# Evaporation-limited etch rate: aluminium leaving as Al₂Cl₆

A metal that etches through a condensed halide recedes no faster than the halide evaporates. If the product molecule has mass $m$ and carries $\nu$ metal atoms, the bound on the recession speed is

$$R\le R_{\rm ev}=\frac{\nu\,\alpha\,p_s(T)}{n\sqrt{2\pi m k_BT}} .$$

Here $n$ is the number of metal atoms per volume, $T$ the surface temperature, $p_s$ the saturation pressure of the product molecule over its condensed phase, and $\alpha$ the evaporation coefficient. This page derives the bound, then solves a model with one surface site in which every quantity can be written down.

## General statement

**Premises.**

- The surface is flat, and metal leaves it solely by thermal evaporation of the one product molecule.
- Product on the surface evaporates as it does from its own condensed phase.
- Its evaporation rate does not depend on whether vapour is present above it.
- The vapour is an ideal gas.

**Arriving flux.** In a vapour of pressure $p$ the density is $p/k_BT$. Averaging the velocity component towards the surface over the Maxwell distribution gives the molecules arriving per area and time:

$$\Phi(p)=\frac{p}{k_BT}\int_0^\infty v\,g(v)\,dv=\frac{p}{\sqrt{2\pi mk_BT}},\qquad g(v)=\sqrt{\frac{m}{2\pi k_BT}}\;e^{-mv^2/2k_BT}.$$

**Leaving flux.** At $p=p_s$ a fraction $\alpha$ of the arriving molecules condenses. Equilibrium requires that equally many evaporate, so fully covered surface emits $\alpha\Phi(p_s)$. By the third premise it emits the same flux into vacuum.

**Bound.** Let product cover a fraction $\theta\le1$ of the surface. The net flux leaving is $\theta\alpha\Phi(p_s)$ minus whatever returns, hence at most $\alpha\Phi(p_s)$. In steady state the amount of product on the surface is constant, so each departing molecule removes $\nu$ atoms from the metal. Multiplying the flux by $\nu/n$ gives $R\le R_{\rm ev}$.

## The one-site model

Divide the surface into sites of area $A$. Each site is either bare metal or covered by one product molecule.

- A bare site turns into a covered one at rate $a$, set by the chlorine supply. A covered site does not react further.
- The product molecule moves classically in a box of area $A$ and depth $L$, where its energy is lower by $E$ than in the vapour. Contact with the surface keeps its velocities Maxwellian.
- A molecule that reaches the open face with enough energy to leave does so with probability $\alpha$. An arriving vapour molecule is captured with the same probability.
- Condensed product is a stack of such boxes, one molecule in each. Molecules leave from and join the top box. Internal states are the same in box and vapour.

### Step 1: evaporation rate of one molecule

The molecule is equally likely to be at any depth, so it hits the open face with velocity between $v$ and $v+dv$ at the rate $v\,g(v)\,dv/L$. It can leave if $mv^2/2>E$. Therefore

$$d=\frac{\alpha}{L}\int_{\sqrt{2E/m}}^{\infty}v\,g(v)\,dv=\frac{\alpha}{L}\sqrt{\frac{k_BT}{2\pi m}}\;e^{-E/k_BT}.$$

### Step 2: saturation pressure

With $\Lambda=h/\sqrt{2\pi mk_BT}$, and with the common internal factor omitted, one molecule in its box has the partition function $q=(AL/\Lambda^3)\,e^{E/k_BT}$. Adding it to the stack changes the free energy by $-k_BT\ln q$. The vapour has chemical potential $k_BT\ln(p\Lambda^3/k_BT)$. Setting the two equal gives

$$p_s=\frac{k_BT}{AL}\,e^{-E/k_BT}.$$

### Step 3: compare

Eliminating $E$ and $L$ between the two results,

$$\frac dA=\frac{\alpha p_s}{\sqrt{2\pi mk_BT}} .$$

This is the general leaving flux. Step 1 used the motion of a bound molecule and Step 2 used equilibrium, so the agreement checks the balance argument.

### Step 4: add the chlorine supply

Into vacuum, the covered fraction obeys $\dot\theta=a(1-\theta)-d\,\theta$. In steady state

$$\theta=\frac{a}{a+d},\qquad R=\frac{\nu}{nA}\,d\,\theta=R_{\rm ev}\,\frac{a}{a+d}.$$

For every finite $a$ the rate lies below $R_{\rm ev}$, and it tends to $R_{\rm ev}$ as $a\to\infty$. Equivalently,

$$\frac1R=\frac{nA}{\nu a}+\frac1{R_{\rm ev}},$$

so the time to form a product molecule and the time to evaporate it add up.

## Numbers at 60 °C

For Al₂Cl₆, $\nu=2$ and $m=$ 266.66 amu. The other parameters are assumed, so the rates below belong to the model:

| Assumed parameter | Value |
|---|---|
| binding energy $E$ | 0.5 eV |
| site area $A$ | 0.4 nm² |
| box depth $L$ | 0.1 nm |
| evaporation coefficient $\alpha$ | 0.5 |
| metal atom density $n$ | 6 × 10²² cm⁻³ |

They give

- saturation pressure $p_s=$ 3.14 Pa,
- evaporation rate per covered site $d=$ 5550 s⁻¹,
- bound $R_{\rm ev}=$ 463 nm/s.

Three assumed chlorination rates show the approach to the bound:

| $a$ (s⁻¹) | $\theta=R/R_{\rm ev}$ | $R$ (nm/s) |
|---|---|---|
| 500 | 0.0826 | 38.2 |
| 5000 | 0.474 | 219 |
| 50000 | 0.900 | 416 |

In the first row $a<d$: most sites are bare, and forming the product takes longer than evaporating it. In the last row $a>d$: most sites are covered, and evaporation takes the larger share of the time.

## Temperature dependence

Take $\alpha$, $n$, $A$, $L$ and $E$ as independent of temperature. Inserting $p_s$ from Step 2 into the bound gives

$$R_{\rm ev}=\frac{\nu\alpha}{nAL}\sqrt{\frac{k_BT}{2\pi m}}\;e^{-E/k_BT},\qquad k_BT^2\,\frac{d\ln R_{\rm ev}}{dT}=E+\frac{k_BT}{2}.$$

The apparent activation energy at 60 °C is thus 0.514 eV. The saturation pressure has the slope $k_BT^2\,d\ln p_s/dT=E+k_BT$. The difference of $k_BT/2$ comes from the factor $1/\sqrt T$ in the general formula.

### Worked question: how cold may the surface be?

Suppose the model metal must recede at $R_t=$ 50 nm/s. Since $R_{\rm ev}$ rises with $T$, the lowest possible temperature satisfies $R_{\rm ev}(T)=R_t$. Put $x=E/k_BT$ and $R_*=(\nu\alpha/nAL)\sqrt{E/2\pi m}$. Then $R_t=R_*\,x^{-1/2}e^{-x}$. Squaring and rearranging,

$$2x\,e^{2x}=\frac{2R_*^2}{R_t^2}\quad\Rightarrow\quad T_{\min}=\frac{2E}{k_B\,W\!\left(2R_*^2/R_t^2\right)},$$

where $W$ is the principal branch of the Lambert function, defined by $W e^{W}=z$ for argument $z$. The result is $T_{\min}=$ 296 K, compared with 333.15 K in the tables above. At or below $T_{\min}$, no finite chlorination rate brings the model to $R_t$, because $R<R_{\rm ev}(T)\le R_t$ there.

At which temperatures does evaporation limit the recession, and at which does the chlorine supply? The plot shows the bound $R_{\rm ev}$ and the model rate $R$ against $T$ for $a=$ 500, 5000 and 50000 s⁻¹, each held constant as $T$ varies, with the other parameters as in the table of assumed values. On the cold side the rates run close to the bound; on warming they bend away from it, first for the smallest $a$, whose curve stays below $R_t$ over the whole range shown.

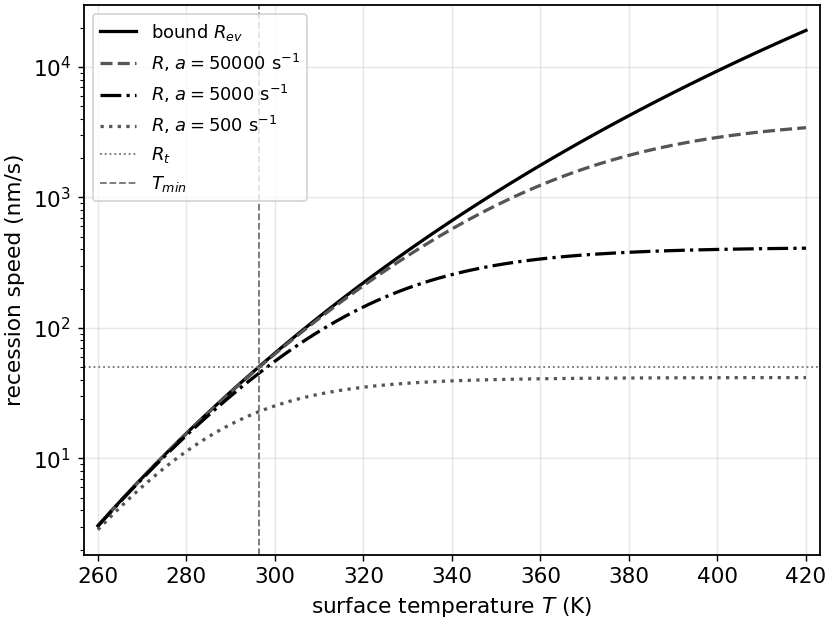

